## Memory function for the dynamical conductivity of a metal

### Premises and conventions

A metal of volume $\mathcal V$ contains $N=n\mathcal V$ electrons of charge $-e$ in a parabolic band of mass $m$, coupled weakly to phonons:

$$H=H_0+H_1,\qquad H_1=\frac1{\sqrt{\mathcal V}}\sum_{\mathbf k\mathbf q s}g_{\mathbf q}\,(a_{\mathbf q}+a^\dagger_{-\mathbf q})\,c^\dagger_{\mathbf k+\mathbf q,s}c_{\mathbf k s},\qquad g_{-\mathbf q}=g^*_{\mathbf q}.$$

Here $H_0$ describes free electrons and free phonons, $s$ is the spin, and the system is isotropic with periodic boundaries. Fields vary as $e^{-izt}$ with $\mathrm{Im}\,z>0$, and real frequencies are reached as $z\to\omega+i0$. With $\beta=1/k_BT$, define for operators of zero mean

$$\chi_{AB}(z)=\frac i\hbar\int_0^\infty dt\,e^{izt}\langle[A(t),B]\rangle,\qquad (A|B)=\int_0^\beta d\lambda\,\langle e^{\lambda H}A^\dagger e^{-\lambda H}B\rangle .$$

A perturbation $-Bf(t)$ produces the response $\delta\langle A\rangle=\chi_{AB}f$.

For Hermitian $A$, $\partial_\lambda\big(e^{\lambda H}A(t)e^{-\lambda H}\big)=-i\hbar\,e^{\lambda H}\dot A(t)e^{-\lambda H}$. Integrating over $\lambda$ and using the cyclic trace gives the Kubo identity

$$-\frac{d}{dt}(A(t)|B)=\frac i\hbar\langle[A(t),B]\rangle. \tag{1}$$

Insertion in $\chi_{AB}$ and integration by parts give

$$\chi_{AB}(z)=(A|B)+iz\int_0^\infty dt\,e^{izt}(A(t)|B). \tag{2}$$

### Conductivity as a momentum correlation

Let $P=\sum_{\mathbf ks}\hbar k_x c^\dagger_{\mathbf ks}c_{\mathbf ks}$. A uniform vector potential $\mathcal A$ along $x$ adds $(e/m)\mathcal A P$ to $H$ at first order, and the current density is $J=-(e/m\mathcal V)(P+eN\mathcal A)$. Since the electric field is $E=iz\mathcal A$,

$$\sigma(z)=\frac{ie^2}{mz}\left[n-\frac{\chi_{PP}(z)}{m\mathcal V}\right]. \tag{3}$$

The metal is taken to be normal: in equilibrium a static uniform $\mathcal A$ drives no current in the limit of large volume. The isothermal static response of $P$ is $(P|P)$, so this premise means

$$(P|P)=mN. \tag{4}$$

Equations (2)–(4) then give

$$\sigma(z)=\frac{e^2}{m^2\mathcal V}\,C(z),\qquad C(z)=\int_0^\infty dt\,e^{izt}(P(t)|P). \tag{5}$$

### Projection on the momentum

Let $LB=[H,B]/\hbar$, so that $B(t)=e^{iLt}B$. Because $H$ commutes with the equilibrium density operator, $L$ is self-adjoint in $(\cdot|\cdot)$. Hence $C(z)=i\,(P|(z-L)^{-1}P)$.

Define the projector $\mathcal P B=P\,(P|B)/(P|P)$ and $Q=1-\mathcal P$. Write $(z-L)^{-1}P=gP+y$ with $y=Qy$, so that

$$(z-L)(gP+y)=P.$$

The $Q$ part of this equation is $(z-QLQ)y=g\,QLP$. The component along $P$ is

$$g\,\big[z(P|P)-(P|LP)\big]-(P|Ly)=(P|P).$$

The force is $F=\dot P=iLP$. Identity (1) with $A=B=P$ at $t=0$ gives $(F|P)=0$. Therefore $(P|LP)=0$, $QF=F$ and $QLP=-iF$. Elimination of $y$ yields $g=1/[z+M(z)]$ with

$$M(z)=-\frac{(F|(z-QLQ)^{-1}F)}{mN}=\frac{i}{mN}\int_0^\infty dt\,e^{izt}\,(F|e^{-iQLQt}F).$$

Since $C=ig\,(P|P)=i\,mN\,g$, equation (5) becomes

$$\boxed{\;\sigma(z)=\frac{ne^2}{m}\,\frac{i}{z+M(z)}\;} \tag{6}$$

### Lowest order in the force

Free electrons conserve $P$, so $F=(i/\hbar)[H_1,P]$ is of first order in $g_{\mathbf q}$. The leading term of $M$ is of second order and follows by using $H_0$ in the evolution and in the average. Let $L_0$ be the Liouville operator of $H_0$. Since $L_0P=0$, $(P|L_0B)_0=(L_0P|B)_0=0$ for every $B$. The projector thus drops out, and $e^{-iQL_0Qt}F=e^{-iL_0t}F$. With (2), applied to $F$,

$$M(z)=\frac{\chi_{FF}(z)-(F|F)_0}{mNz},\qquad \frac1{\tau(\omega)}\equiv M''(\omega)=\frac{\mathrm{Im}\,\chi_{FF}(\omega)}{n\mathcal V\,m\,\omega}. \tag{7}$$

Here $\chi_{FF}$ is the response of the total force; dividing it by $\mathcal V$ gives the response per volume. The second equality holds because $(F|F)_0$ is real.

### The phonon force

From $[c^\dagger_{\mathbf k+\mathbf q,s}c_{\mathbf ks},P]=-\hbar q_x\,c^\dagger_{\mathbf k+\mathbf q,s}c_{\mathbf ks}$,

$$F=-\frac{i}{\sqrt{\mathcal V}}\sum_{\mathbf k\mathbf qs}q_xg_{\mathbf q}(a_{\mathbf q}+a^\dagger_{-\mathbf q})c^\dagger_{\mathbf k+\mathbf q,s}c_{\mathbf ks}.$$

In eigenstates $|a\rangle$ of $H_0$ with energies $E_a$ and weights $p_a$, the time integral in $\chi_{FF}$ gives

$$\mathrm{Im}\,\chi_{FF}(\omega)=\pi\sum_{ab}(p_a-p_b)|F_{ba}|^2\,\delta(\hbar\omega-E_b+E_a),$$

and the delta function sets $p_b=p_ae^{-\beta\hbar\omega}$. Let $f$ be the Fermi function, $n_B(x)=1/(e^x-1)$, $x_{\mathbf q}=\beta\hbar\omega_{\mathbf q}$ and $\mathbf k'=\mathbf k+\mathbf q$. Phonon absorption and emission lead to different final states, so their contributions add:

$$\begin{aligned}\mathrm{Im}\,\chi_{FF}(\omega)=\frac{2\pi}{\mathcal V}&(1-e^{-\beta\hbar\omega})\sum_{\mathbf k\mathbf k'}q_x^2|g_{\mathbf q}|^2f_{\mathbf k}(1-f_{\mathbf k'})\\&\times\big[n_B(x_{\mathbf q})\,\delta(\hbar\omega+\hbar\omega_{\mathbf q}-\varepsilon_{\mathbf k'}+\varepsilon_{\mathbf k})\\&\quad+(n_B(x_{\mathbf q})+1)\,\delta(\hbar\omega-\hbar\omega_{\mathbf q}-\varepsilon_{\mathbf k'}+\varepsilon_{\mathbf k})\big].\end{aligned}\tag{8}$$

Measure $\varepsilon$ from the Fermi energy $E_F$, and let $k_BT$, $\hbar\omega$ and $\hbar\omega_{\mathbf q}$ be small compared with $E_F$. The momentum sums at fixed electron energies are then replaced by their values on the Fermi surface. With $D$ the density of states per spin of the whole sample and $v_F$ the Fermi velocity, define the transport spectrum $A(\Omega)\equiv\alpha^2F_{\rm tr}(\Omega)$ by

$$A(\Omega)=\frac1{D\mathcal V}\sum_{\mathbf k\mathbf k'}|g_{\mathbf q}|^2\,\frac{(v'_x-v_x)^2}{2v_F^2/3}\,\delta(\varepsilon_{\mathbf k})\delta(\varepsilon_{\mathbf k'})\delta(\hbar\Omega-\hbar\omega_{\mathbf q}).$$

Since $q_x=m(v'_x-v_x)/\hbar$ and, for a parabolic band, $2Dmv_F^2/3=N$,

$$\frac2{\mathcal V}\sum_{\mathbf k\mathbf k'}q_x^2|g_{\mathbf q}|^2\delta(\varepsilon_{\mathbf k})\delta(\varepsilon_{\mathbf k'})\delta(\hbar\Omega-\hbar\omega_{\mathbf q})=\frac{2mN}{\hbar^2}A(\Omega).$$

The remaining electron integral is

$$\int_{-\infty}^{\infty}d\varepsilon\,f(\varepsilon)[1-f(\varepsilon+E)]=\frac{E}{1-e^{-\beta E}}.$$

It follows from $f(\varepsilon)[1-f(\varepsilon+E)]=[f(\varepsilon)-f(\varepsilon+E)]/(1-e^{-\beta E})$, because the integral of the difference is $E$.

Put $w=\beta\hbar\omega$ and $x=\beta\hbar\Omega$. Equations (7) and (8) give

$$\frac1{\tau(\omega)}=\frac{2\pi}{\omega}\int_0^\infty d\Omega\,A(\Omega)(1-e^{-w})\left[\frac{n_B(x)(\omega+\Omega)}{1-e^{-(w+x)}}+\frac{(n_B(x)+1)(\omega-\Omega)}{1-e^{-(w-x)}}\right].$$

Writing each factor $1-e^{-u}$ as $2e^{-u/2}\sinh(u/2)$ cancels all the exponentials:

$$\boxed{\;\frac1{\tau(\omega)}=\frac{2\pi}{\omega}\int_0^\infty d\Omega\,A(\Omega)\,\frac{\sinh(w/2)}{2\sinh(x/2)}\left[\frac{\omega+\Omega}{\sinh\frac{w+x}2}+\frac{\omega-\Omega}{\sinh\frac{w-x}2}\right]\;} \tag{9}$$

### Limits

**Zero temperature.** For $\omega>0$ and $T\to0$, the first term in (9) vanishes. The second tends to $\omega-\Omega$ for $\Omega<\omega$ and to zero for $\Omega>\omega$. Hence

$$\frac1{\tau(\omega)}=\frac{2\pi}\omega\int_0^\omega d\Omega\,(\omega-\Omega)A(\Omega). \tag{10}$$

**Zero frequency.** The phonons are assumed to be held in equilibrium, and the second-order $M$ is assumed to be usable down to $\omega=0$. As $\omega\to0$, $\sinh(w/2)/\omega\to\beta\hbar/2$ and the bracket in (9) tends to $2\Omega/\sinh(x/2)$. With $4\sinh^2(x/2)=(e^x-1)(1-e^{-x})$,

$$\frac1{\tau(0)}=4\pi\int_0^\infty d\Omega\,A(\Omega)\frac{x}{(e^x-1)(1-e^{-x})}. \tag{11}$$

The real part of $\chi_{FF}(\omega)$ is even, so by (7) $M'(\omega)$ is odd. For a memory function continuous at $\omega=0$ this gives $M'(0)=0$, and (6) yields the resistivity $\rho=m/[ne^2\tau(0)]$.

**High temperature.** If $x\ll1$ throughout the spectrum, the fraction in (11) tends to $1/x$. With $\lambda_{\rm tr}=2\int_0^\infty d\Omega\,A(\Omega)/\Omega$,

$$\frac1{\tau(0)}\to2\pi\lambda_{\rm tr}\frac{k_BT}\hbar.$$

**Low temperature.** Take acoustic phonons $\omega_q=c_sq$ with $|g_q|^2=Gq$, acting for $q<q_c\le2k_F$, where $k_F$ is the Fermi wave number. On the Fermi surface, with $\theta$ the scattering angle, $q^2=2k_F^2(1-\cos\theta)$. The angular weight is therefore $\tfrac12\sin\theta\,d\theta=q\,dq/(2k_F^2)$. Isotropy turns the velocity factor in $A$ into $1-\cos\theta=q^2/(2k_F^2)$. Thus

$$A(\Omega)=\frac D{\mathcal V}\int_0^{q_c}\frac{q\,dq}{2k_F^2}\,Gq\,\frac{q^2}{2k_F^2}\,\delta(\hbar\Omega-\hbar c_sq)\propto\Omega^4\qquad(\Omega<\Omega_c=c_sq_c).$$

The definition of $\lambda_{\rm tr}$ fixes the prefactor: $A(\Omega)=2\lambda_{\rm tr}(\Omega/\Omega_c)^4$. With $\Theta=\hbar\Omega_c/k_B$, equation (11) becomes

$$\frac1{\tau(0)}=8\pi\lambda_{\rm tr}\frac{k_BT}\hbar\left(\frac T\Theta\right)^4\int_0^{\Theta/T}\frac{x^5\,dx}{(e^x-1)(1-e^{-x})}. \tag{12}$$

For $T\ll\Theta$ the upper limit may be sent to infinity. Since $1/[(e^x-1)(1-e^{-x})]=-dn_B/dx$, integration by parts gives $5\int_0^\infty x^4n_B\,dx=5\cdot4!\,\zeta(5)=120\,\zeta(5)$, and

$$\frac1{\tau(0)}\to960\pi\,\zeta(5)\,\lambda_{\rm tr}\frac{k_BT}{\hbar}\left(\frac T\Theta\right)^4\propto T^5. \tag{13}$$

At $T=0$ and $\omega\le\Omega_c$, the same spectrum in (10) gives $1/\tau(\omega)=2\pi\lambda_{\rm tr}\,\omega^5/(15\,\Omega_c^4)$.

### Numerical illustration: a cold metal line

Consider a model metal line in which phonons are the sole source of scattering. Its assumed parameters are an electron density of 5 × 10²⁸ m$^{-3}$, a band mass equal to the free-electron mass, $\Theta=$ 300 K and $\lambda_{\rm tr}=$ 0.1. The temperature is 20 K.

The Fermi energy of the model is 4.95 eV. The cutoff energy $k_B\Theta$ is 25.9 meV, less than 1/100 of it, as the Fermi-surface premise requires.

Equation (12) gives $1/\tau(0)=$ 1.61 × 10¹⁰ s$^{-1}$ and a resistivity

$$\rho=\frac{m}{ne^2\tau(0)}$$

of 1.14 × 10⁻¹¹ Ω m. The asymptotic form (13) gives 1.62 × 10¹⁰ s$^{-1}$, which agrees with (12) to within 1/100.

For a field with $\hbar\omega=$ 10 meV at the same temperature, equation (9) gives $1/\tau(\omega)=$ 9.06 × 10¹⁰ s$^{-1}$. This exceeds the zero-frequency rate by a factor of 5.61. At zero temperature the rate at this frequency would be 1.42 × 10¹⁰ s$^{-1}$.

The scattering rate at 20 K stays close to its zero-frequency value at small $\hbar\omega$, then rises and approaches the zero-temperature $\omega^5$ law towards the phonon cutoff. The plot shows $1/\tau(\omega)$ from (9) and (10) against $\hbar\omega$ for the spectrum $A\propto\Omega^4$, with $\Theta=$ 300 K and $\lambda_{\rm tr}=$ 0.1 held fixed; the horizontal line is $1/\tau(0)$ from (12).

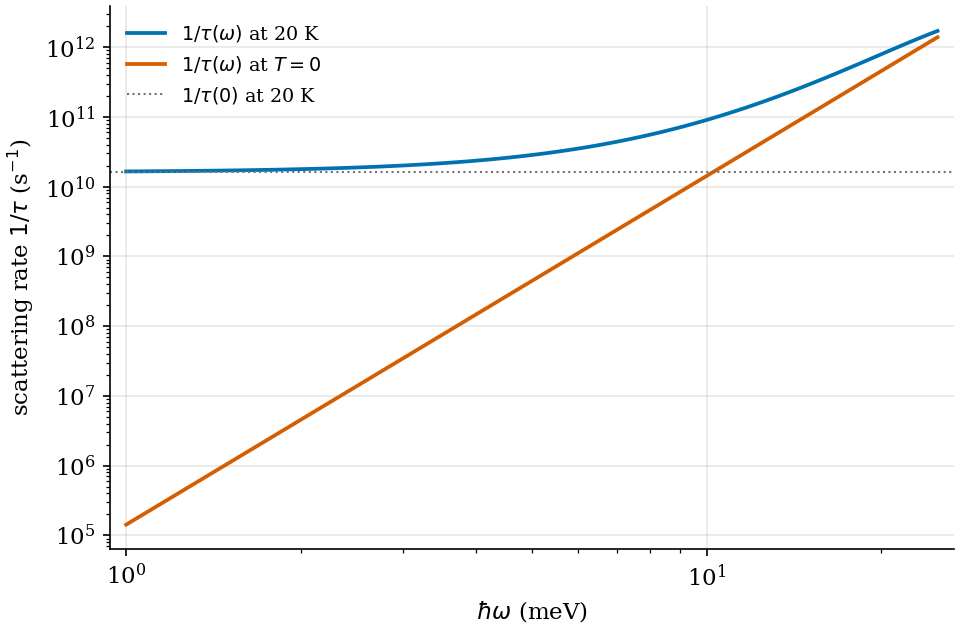

